**Quantum-yield droop in a model MoS₂ monolayer**

**Problem**

A model monolayer of the MoS₂ type holds excitons of areal density n that obey

dn/dt = G − n/τ − g n²,

where G is the exciton generation rate per area. The assumed parameters are the low-density lifetime τ = 1 ns, the annihilation coefficient g = 0.05 cm² s⁻¹, the low-density quantum yield η₀ = 50 %, the diffusion coefficient of one exciton D = 0.5 cm² s⁻¹ and the capture radius R = 2 nm. Each annihilation event removes one exciton and leaves the other.

(a) A short pulse creates n₀ = 10¹¹ cm⁻² at t = 0, and G = 0 afterwards. Find n(τ).

(b) Under steady generation, find the quantum yield η at G = 1.00 × 10¹⁸, 1.00 × 10¹⁹, 1.00 × 10²⁰ and 1.00 × 10²¹ cm⁻² s⁻¹, and the rate G½ at which η = η₀/2.

(c) Suppose instead that every contact at separation R annihilates. Find the long-time pair rate k(t) after a pulse. Then estimate G½ with k frozen at the mean residence time of an exciton.

**Solution**

**(a) Decay after a pulse.** With G = 0 and constant g, the substitution w = 1/n makes the equation linear:

dw/dt = w/τ + g, so w = (1/n₀ + gτ) exp(t/τ) − gτ.

Inverting w gives

n(t) = n₀ exp(−t/τ) / {1 + g n₀ τ [1 − exp(−t/τ)]}.

Here g n₀ τ = (0.05 cm² s⁻¹)(10¹¹ cm⁻²)(1.00 × 10⁻⁹ s) = 5, and n(τ) = 8.84 × 10⁹ cm⁻². Without annihilation the density would be n₀/e = 3.68 × 10¹⁰ cm⁻².

**(b) Steady generation.** Setting dn/dt = 0 gives a quadratic equation with the positive root

n = [√(1 + 4gτ²G) − 1] / (2gτ).

The radiative rate per exciton is η₀/τ, taken as independent of density. The yield is the emission rate divided by G:

η = η₀ n/(Gτ) = 2η₀ / [1 + √(1 + 4gτ²G)].

The product gτ²G has units (cm² s⁻¹)(s²)(cm⁻² s⁻¹) = 1. The results are:

G (cm⁻² s⁻¹) | n (cm⁻²) | η (%)
1.00 × 10¹⁸ | 9.54 × 10⁸ | 47.7
1.00 × 10¹⁹ | 7.32 × 10⁹ | 36.6
1.00 × 10²⁰ | 3.58 × 10¹⁰ | 17.9
1.00 × 10²¹ | 1.32 × 10¹¹ | 6.59

For gτ²G → ∞ the yield tends to η₀/√(gτ²G), so it falls as G^(−1/2). Half yield requires √(1 + 4gτ²G) = 3, hence

G½ = 2/(gτ²) = 4.00 × 10¹⁹ cm⁻² s⁻¹.

**(c) Diffusion limit.** The displacements of two independent excitons have additive variances, so their separation diffuses with D_rel = 2D = 1 cm² s⁻¹. Let ρ(r,t) be the pair density divided by its uncorrelated value. Assume that all other losses act independently of the separation r. Then

∂ρ/∂t = D_rel ∇²ρ, ρ(r,0) = 1 for r > R, ρ(R,t) = 0, ρ(∞,t) = 1,

and k(t) = 2πR D_rel ∂ρ/∂r at r = R. A radial steady solution that vanishes at R is proportional to ln(r/R). It cannot approach 1 at large r, so k has no nonzero steady value.

The Laplace transform in time, with q = √(s/D_rel) and modified Bessel functions K₀ and K₁, gives

k̂(s) = 2πD_rel qR K₁(qR) / [s K₀(qR)].

As z → 0, zK₁(z) → 1 and K₀(z) → −ln(z/2) − γ_E, where γ_E is Euler's constant. Therefore, for small s,

k̂(s) ≈ 4πD_rel / {s [ln(4D_rel/(R²s)) − 2γ_E]}.

To return to time, try k = 4πD_rel/[ln(4D_rel t/R²) − c] at long times. Put t = y/s and M = ln(4D_rel/(R²s)) − c. Since ∫₀^∞ e^(−y) ln y dy = −γ_E, the transform of the trial form is (4πD_rel/s)(1/M + γ_E/M² + …). The small-s result expands to (4πD_rel/s)[1/M + (2γ_E − c)/M² + …]. Matching gives c = γ_E:

k(t) ≈ 4πD_rel / [ln(4D_rel t/R²) − γ_E], for D_rel t ≫ R².

This gives k(τ/2) = 1.23 cm² s⁻¹ and k(5τ) = 1.00 cm² s⁻¹. Inversion of k̂(s) along its branch cut gives, for all t > 0,

k(t) = (8D_rel/π) ∫₀^∞ exp(−D_rel u²t/R²) du / {u [J₀²(u) + Y₀²(u)]},

with Bessel functions J₀ and Y₀. At t = τ/2 this integral equals 1.21 cm² s⁻¹.

In steady state the mean residence time is n/G. At half yield n = Gτ/2, so this time is τ/2. The density of distinct pairs is n²/2 and each event removes one exciton, so the frozen coefficient is

g_D = k(τ/2)/2 = 0.603 cm² s⁻¹.

Substituting g_D for g in part (b) gives

G½ = 2/(g_D τ²) = 3.32 × 10¹⁸ cm⁻² s⁻¹.

Under these premises, annihilation at every contact lowers the half-yield generation rate by the factor g_D/g = 12.1.

The quantum yield η is plotted against the generation rate G for g = 0.05 cm² s⁻¹ and for g_D = 0.603 cm² s⁻¹, with τ = 1 ns and η₀ = 50 %. The coefficient g_D is kept at its half-yield value along the whole curve. Both curves have the same shape, but the one for g_D lies at lower G and crosses η₀/2 at 3.32 × 10¹⁸ cm⁻² s⁻¹ instead of 4.00 × 10¹⁹ cm⁻² s⁻¹.

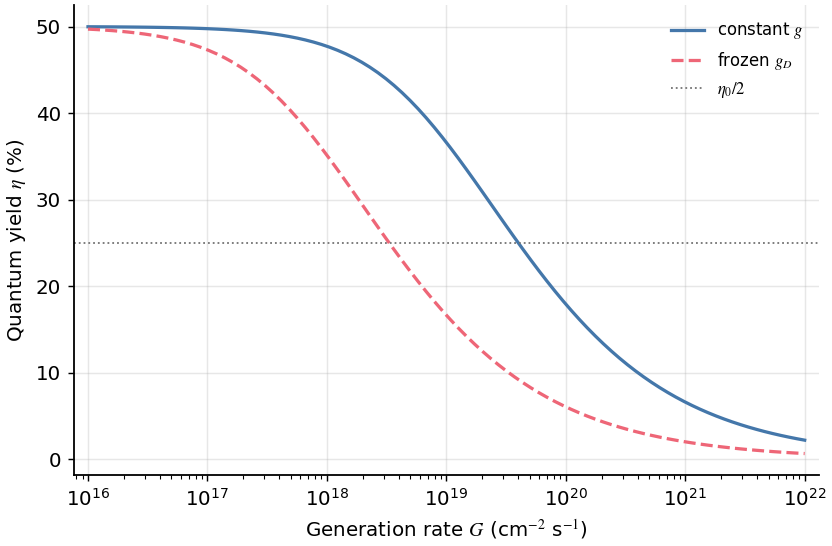

